# Mesh errors as areas

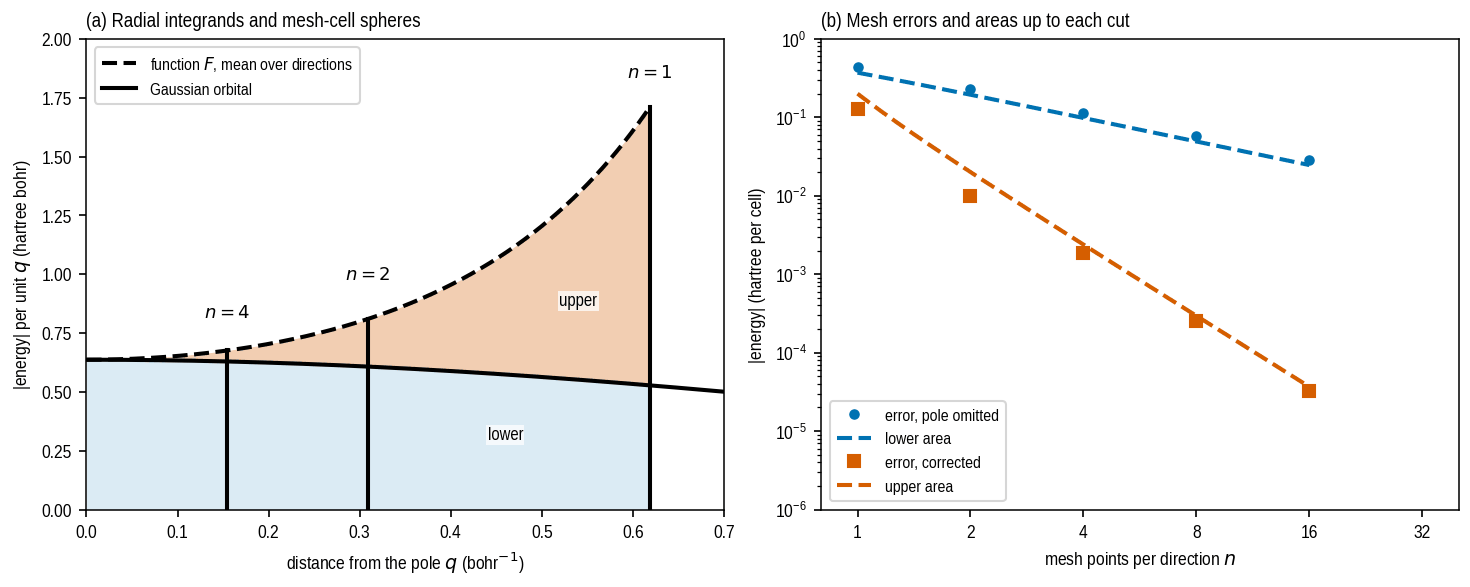

The model crystal has one doubly occupied Gaussian orbital on each fcc site (cubic edge 10 bohr), with the tiny overlap between neighbours neglected. Its exchange energy is known exactly, so the error of an $n\times n\times n$ mesh in reciprocal space can be computed. The integrand has a pole $1/q^2$, and one mesh point falls on it.

**1. If that point is simply left out, how much energy is lost?**

The volume element supplies a factor $q^2$, which cancels the pole. In panel (a) the solid curve therefore starts at a finite height. Leaving out one point removes roughly one mesh cell, replaced here by a sphere of equal volume, whose radius is marked by a vertical line.

Read the starting height and multiply it by the position of the $n=4$ line. The product is about 0.1 hartree, which is where the blue dashed line in (b) stands at $n=4$. Doubling $n$ halves the width of the strip but hardly changes its height, so the loss scales as $1/n$.

The blue circles lie slightly higher because the remaining cells, sampled only at their centres, also contribute an error. Near a $1/q^2$ pole, a finer mesh is a scaled copy of a coarser one, so this changes the prefactor and leaves the power alone.

**2. The correction uses a periodic function $F$ with the same pole and a known exact average. It adds back what the mesh misses of $F$. Why does the error now fall so much faster?**

Look first at the omitted cell. The orbital's area is missing there and that of $F$ is put back, which leaves the area between the two curves. They start together, and both start flat. Measure the gap at two of the vertical lines:

- at $n=4$: about $0.68-0.63=0.05$ hartree bohr
- at $n=2$: about $0.81-0.61=0.20$ hartree bohr

Twice the distance gives four times the gap, so the gap grows as $q^2$. Its area up to the cut grows as $q^3$, and so shrinks as $1/n^3$.

The other cells contribute too, and pull the squares below the dashed line, at $n=2" to about half its height. Without the factor $q^2$, the difference between the integrands near the pole depends only on direction. A finer mesh again sees a scaled copy, and the error shrinks with the cell volume. Both parts therefore follow $1/n^3$, or one over the total number of mesh points, once the mesh is fine.

At the $n=1$ line the gap is about 1.2, six times that at $n=2$. The quadratic rule has failed there, which is why the orange dashed line is steeper at its left end.

**3. Panel (b) shows only the sizes of the errors. Is the corrected energy too high or too low?**

Exchange energy is negative, so leaving out the pole makes the total too high. In the omitted cell, the correction returns the area under the dashed curve, while the orbital had lost only the area under the solid one. Since the dashed curve is the higher of the two, too much negative energy is put back. The other cells reduce this excess without reversing it: the computed total is too low on all five meshes.

**4. Where would the marks for $n=32$ go, and what would change for a metal?**

From $n=16$ to $32$, the circle should drop to half its value and the square to one eighth, near $4\times10^{-6}$ hartree.

For the metal, use the general form of the rule: if the gap opens as $q^p$, the area up to the cut scales as

$$\int_0^{q_c} q^p\,dq\propto q_c^{\,p+1}\propto n^{-(p+1)} .$$

An insulator has $p=2$. In a metal with a sharp Fermi surface, shifting the occupied region by $q$ costs an overlap proportional to $|q|$. The solid curve would then leave the vertical axis with a downward slope, and the gap would open as a wedge with $p=1$. The corrected error from the pole would fall only as $1/n^2$.

The price shows in the number of mesh points, $N=n^3$, needed to make the error 100 times smaller:

| case | error | factor in $n$ | factor in $N$ |
|---|---|---|---|
| insulator, corrected | $n^{-3}$ | 4.6 | 100 |
| metal, corrected | $n^{-2}$ | 10 | 1000 |
| pole omitted | $n^{-1}$ | 100 | 1 000 000 |

The metal row counts the pole alone; sampling the Fermi surface itself brings errors of its own.